Dear colleague,

A relative gain error $a$ and a local-oscillator (LO) phase error $p$ in the centre path of your three-path mixer limit its third-harmonic rejection, to leading order in small errors, to
\begin{equation}
R_3\simeq\frac{36}{a^2+9p^2}.
\label{claim}
\end{equation}
Here $R_3$ is a ratio of powers and $p$ is in radians. I derive this from the switching waveforms, extend it to errors in the outer paths, and then apply it to the integer weights $5:7:5$.

\textbf{Premises.} The same input signal $x(t)$ enters three paths. Each path multiplies it by a square wave that spends half of each period at $+1$ and half at $-1$. The three products are scaled by real, positive weights and added. The weights and the errors do not depend on the input frequency. I write the square wave as the even function of period $2\pi$
\begin{equation}
s(\theta)=\begin{cases}+1,&|\theta|<\pi/2,\\-1,&\pi/2<|\theta|<\pi.\end{cases}
\end{equation}
Let $\omega$ be the LO angular frequency. The outer paths use $s(\omega t-\pi/4)$ and $s(\omega t+\pi/4)$, both with weight $b$. The centre path uses $s(\omega t+p)$ with weight $c$, so a positive $p$ means that its edges come early. Since all three paths see the same $x(t)$, their sum is $x(t)\,w(t)$ with one effective waveform
\begin{equation}
w(t)=b\,s(\omega t-\pi/4)+c\,s(\omega t+p)+b\,s(\omega t+\pi/4).
\label{wave}
\end{equation}

\textbf{What rejection means.} Expand the effective waveform as
\begin{equation}
w(t)=\sum_{m=-\infty}^{\infty}W_m e^{im\omega t},\qquad W_{-m}=W_m^*,
\end{equation}
where the second relation holds because $w$ is real. Now apply a tone near the $n$th LO harmonic, $x(t)=A\cos[(n\omega+\nu)t]$, with $n\geq1$ and $0<|\nu|<\omega/2$. Half of this cosine is $(A/2)e^{i(n\omega+\nu)t}$. Multiplied by the term $m$ of the series, it acquires the frequency $(n+m)\omega+\nu$. This equals $\nu$ for $m=-n$. It would equal $-\nu$ if $(n+m)\omega=-2\nu$, which no integer $m$ satisfies because $0<2|\nu|<\omega$. The other half of the cosine gives the complex conjugate. The output at the offset frequency is therefore
\begin{equation}
y(t)=\frac{A}{2}W_n^*e^{i\nu t}+\frac{A}{2}W_n e^{-i\nu t},
\end{equation}
a tone of amplitude $A|W_n|$. Signals of equal amplitude near the fundamental and near the $n$th harmonic thus arrive at the same output frequency with powers in the ratio
\begin{equation}
R_n=\frac{|W_1|^2}{|W_n|^2}.
\label{Rdef}
\end{equation}
This is the harmonic rejection used throughout this letter. In decibels it is $10\log_{10}R_n$.

\textbf{One square wave.} Because $s$ is even, its Fourier coefficient for $n\geq1$ is
\begin{equation}
s_n=\frac1\pi\left[\int_0^{\pi/2}\cos n\theta\,d\theta-\int_{\pi/2}^{\pi}\cos n\theta\,d\theta\right]
=\frac{2}{\pi n}\sin\frac{n\pi}{2}.
\label{sn}
\end{equation}
The first integral gives $\sin(n\pi/2)/n$. The second gives $-\sin(n\pi/2)/n$, since $\sin n\pi=0$, and the minus sign in front makes the two contributions add. Even harmonics vanish, and for odd $n$
\begin{equation}
\frac{|s_1|^2}{|s_n|^2}=n^2.
\label{single}
\end{equation}
A single square-wave mixer therefore has $R_3=9$. The three-path arrangement multiplies this by a further factor, which we now find.

\textbf{Three square waves.} Advancing a waveform by a phase $\phi$ multiplies its $n$th coefficient by $e^{in\phi}$. Adding the three paths of \eqref{wave} gives
\begin{equation}
W_n=s_n\left[2b\cos\frac{n\pi}{4}+c\,e^{inp}\right].
\label{Wn}
\end{equation}
For odd $n$ the cosine has magnitude $1/\sqrt2$. It is positive for $n=1,7,9,15,\ldots$ and negative for $n=3,5,11,13,\ldots$. Without a phase error, the third harmonic vanishes if
\begin{equation}
-\sqrt2\,b+c=0,\qquad\text{that is,}\qquad c=\sqrt2\,b.
\end{equation}
The same condition removes the fifth harmonic, because its cosine has the same value. At the fundamental the outer pair contributes $+\sqrt2\,b$, so the centre path adds to it. At the seventh and ninth harmonics it also adds, and these two keep the single-mixer rejections $7^2$ and $9^2$.

\textbf{The centre-path errors.} Measure the actual centre weight against the one that cancels:
\begin{equation}
1+a=\frac{c}{\sqrt2\,b},\qquad 1+a>0.
\label{adef}
\end{equation}
This $a$ contains every gain deviation of the centre path relative to the outer pair, including the rounding of $\sqrt2$ to a ratio of integers. With \eqref{adef}, the two harmonics that matter here become
\begin{align}
W_1&=\sqrt2\,b\,s_1\left[1+(1+a)e^{ip}\right],\\
W_3&=\sqrt2\,b\,s_3\left[(1+a)e^{3ip}-1\right].
\end{align}
The phase error enters the third harmonic as $3p$, since a shift of the edges by one LO phase $p$ is a shift by $3p$ in the phase of the third harmonic.

The squared magnitudes follow from $|1+re^{i\beta}|^2=1+r^2+2r\cos\beta$ and its counterpart with the opposite sign. Substituting $r=1+a$ and $\cos\beta=1-2\sin^2(\beta/2)$ gives
\begin{align}
N&=\left|1+(1+a)e^{ip}\right|^2=(2+a)^2-4(1+a)\sin^2\frac p2,\\
D&=\left|(1+a)e^{3ip}-1\right|^2=a^2+4(1+a)\sin^2\frac{3p}{2}.
\end{align}
For $N$ the terms without the sine are $1+(1+a)^2+2(1+a)=(2+a)^2$. For $D$ they are $1+(1+a)^2-2(1+a)=a^2$. Together with \eqref{single} this yields, before any expansion in the errors,
\begin{equation}
R_3=\frac{9N}{D}
=9\,\frac{(2+a)^2-4(1+a)\sin^2(p/2)}{a^2+4(1+a)\sin^2(3p/2)}.
\label{full}
\end{equation}

\textbf{Small errors.} Let $a=\epsilon u$ and $p=\epsilon v$, with $u$ and $v$ fixed and not both zero, and let $\epsilon$ tend to zero. Since $\sin^2(3p/2)=9p^2/4+O(\epsilon^4)$,
\begin{align}
N&=4+4a+O(\epsilon^2),\\
D&=a^2+9p^2+9ap^2+O(\epsilon^4).
\end{align}
The leading terms, $4$ in $N$ and $a^2+9p^2$ in $D$, reproduce \eqref{claim}: the factor 36 is the 9 of the single square wave times the 4 from two equal amplitudes adding at the fundamental.

The next terms give the first correction. Dividing the two expansions, the relative change is $a-9ap^2/(a^2+9p^2)$, which simplifies to
\begin{equation}
R_3=\frac{36}{a^2+9p^2}\left[1+\frac{a^3}{a^2+9p^2}+O(\epsilon^2)\right].
\label{correction}
\end{equation}
The magnitude of this correction is at most $|a|$, because $a^2\leq a^2+9p^2$.

\textbf{How the two errors combine.} The reciprocal of \eqref{claim} is a sum of two separate contributions,
\begin{equation}
\frac1{R_3}\simeq\frac{a^2}{36}+\frac{p^2}{4}.
\label{sum}
\end{equation}
A gain error by itself gives $36/a^2$, and a phase error by itself gives $4/p^2$. They add as powers because, to first order, the gain error leaves a residue in phase with the cancelled component and the phase error leaves one in quadrature. If you need a rejection of at least $R$, the pair $(a,p)$ must lie within an ellipse with semi-axes $6/\sqrt R$ along $a$ and $2/\sqrt R$ along $p$. In this leading-order budget, the phase tolerance in radians is one third of the relative gain tolerance.

The same steps for the fifth harmonic replace $9$ by $25$ in \eqref{single} and $3p$ by $5p$ in $D$. Hence
\begin{equation}
R_5\simeq\frac{100}{a^2+25p^2},\qquad
\frac1{R_5}\simeq\frac{a^2}{100}+\frac{p^2}{4}.
\label{fifth}
\end{equation}
The phase contribution is the same as for the third harmonic. The reason is visible in \eqref{Wn}: a small phase error adds $c\,s_n\,inp$ to the coefficient, and the factor $n$ cancels the $1/n$ in $s_n$. The gain contribution has no such factor and falls as $1/n^2$.

If the phase error comes from a fixed time lead $\tau$ of the centre edges, then $p=\omega\tau$. The phase-limited rejection is then $4/(\omega\tau)^2$, and doubling the LO frequency divides it by four.

\textbf{Errors in the outer paths.} Three gains and three phases are six numbers. A common gain factor cancels in \eqref{Rdef}. A common phase is a shift of the time origin, which multiplies $W_n$ by a factor of unit magnitude. Four errors remain. Two are $a$ and $p$, now measured against the mean gain $b$ and the mean phase of the outer pair. The other two are a gain imbalance $d$ and a spacing error $q$: the outer path at $\pi/4+q$ has weight $b(1+d)$, and the one at $-\pi/4-q$ has weight $b(1-d)$. Equation \eqref{Wn} becomes
\begin{equation}
\begin{split}
W_n=b\,s_n\Big[&2\cos n\left(\tfrac{\pi}{4}+q\right)+2id\sin n\left(\tfrac{\pi}{4}+q\right)\\
&+\sqrt2(1+a)e^{inp}\Big].
\end{split}
\end{equation}
For $n=3$, to first order in the four errors, the first term is $-\sqrt2(1+3q)$, the second is $i\sqrt2\,d$ and the third is $\sqrt2(1+a+3ip)$. For $n=5$ they are $-\sqrt2(1-5q)$, $-i\sqrt2\,d$ and $\sqrt2(1+a+5ip)$. The fundamental bracket tends to $2\sqrt2$ as before. Provided that the first-order residues do not vanish, the leading results are
\begin{align}
R_3&\simeq\frac{36}{(a-3q)^2+(3p+d)^2},\label{outer3}\\
R_5&\simeq\frac{100}{(a+5q)^2+(5p-d)^2}.\label{outer5}
\end{align}
A spacing error of the outer phases thus acts like a centre gain error, and a gain imbalance of the outer paths acts like a centre phase error. With $d=q=0$ we recover \eqref{claim} and \eqref{fifth}.

These formulas also tell you what a trim costs. Suppose that $p=d=0$ and that you adjust the outer spacing to $q=a/3$. The first-order residue of the third harmonic then vanishes. The residue of the fifth changes from $a$ to $a+5a/3=8a/3$, so its leading-order rejection falls by the factor $64/9$. A trim of the centre gain to $a=0$ with $q=0$, by contrast, removes both residues together, because $a$ is then the only error present.

\textbf{Your weights $5:7:5$.} Take matched outer paths, $d=q=0$, and a centre path whose gain error is the rounding alone. Then \eqref{adef} gives
\begin{equation}
a=\frac{7}{5\sqrt2}-1=\frac{7-5\sqrt2}{5\sqrt2},
\end{equation}
which is $-1.01$ percent. For $p=0$, equation \eqref{full} reduces to $9(2+a)^2/a^2$. Since $(5\sqrt2)^2-7^2=1$, we have $1/(5\sqrt2-7)=5\sqrt2+7$, and therefore
\begin{equation}
R_3(p=0)=9\left(\frac{5\sqrt2+7}{5\sqrt2-7}\right)^2=9\,(5\sqrt2+7)^4.
\end{equation}
In decibels this is 55.48 dB, the limit set by the integer weights with perfect phases.

Now let the LO run at 1 GHz, and let the centre edges lead by an assumed time $\tau=1$ ps. The phase error is $p=\omega\tau=6.28$ mrad, or 0.360 degrees. By itself it would limit the rejection to $4/p^2$, or 50.06 dB. With both errors present, \eqref{claim} gives
\begin{equation}
10\log_{10}\frac{36}{a^2+9p^2}=48.97\ \text{dB}.
\end{equation}
The unexpanded formula \eqref{full} gives 48.96 dB.

The effective waveform offers an independent route to this number. With $\theta=\omega t$ and $b=5$, it has the levels
\begin{equation}
w=\begin{cases}
17,&-\pi/4<\theta<\pi/4,\\
7,&\pi/4<\theta<\pi/2-p,\\
-7,&\pi/2-p<\theta<3\pi/4,
\end{cases}
\end{equation}
and the next half period repeats them with opposite sign. Integrating this staircase numerically against $e^{-i\theta}$ and $e^{-3i\theta}$, and taking the ratio of the squared magnitudes, gives 48.96 dB.

The rounding and the timing contribute equally to \eqref{sum} when $3\omega\tau=|a|$, which at this LO frequency means a lead of 0.533 ps. The assumed lead is longer, so in this model the timing sets the larger part of the residue. Removing the rounding would require raising the centre gain by the factor $5\sqrt2/7$, an increase of 1.02 percent. The third-harmonic rejection would then rise from 48.97 dB to the phase limit of 50.06 dB.

How short must the lead of the centre edges be before the integer weights, rather than the timing, set the larger part of the residue? The plot shows \eqref{full} against $\tau$ for the weights $5:7:5$ with matched outer paths and an LO frequency of 1 GHz, together with the limits from rounding alone and from timing alone. The two limits cross at a lead of 0.533 ps: well below it the rejection levels off at the rounding limit, and well above it the rejection follows the timing limit down.

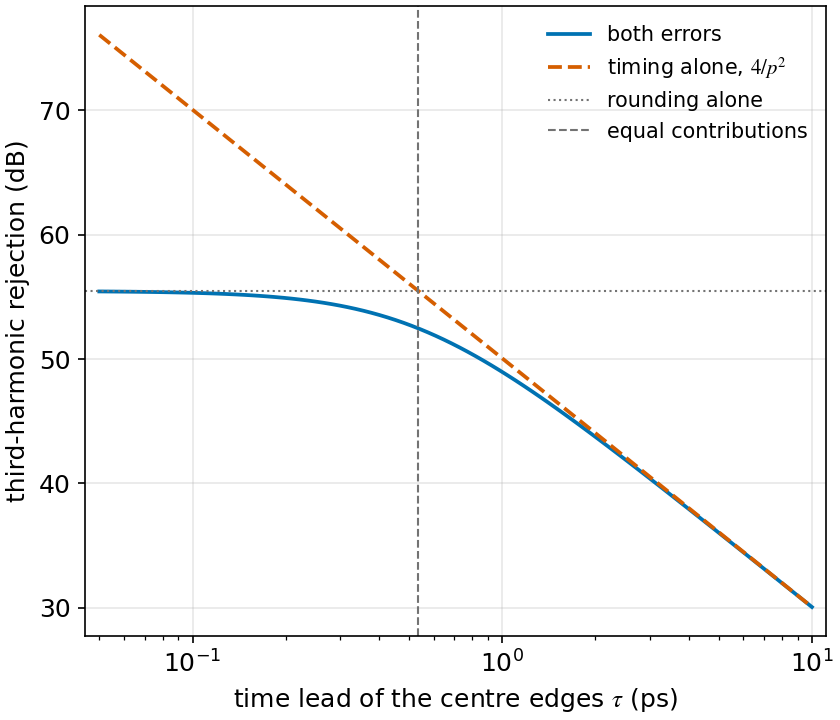

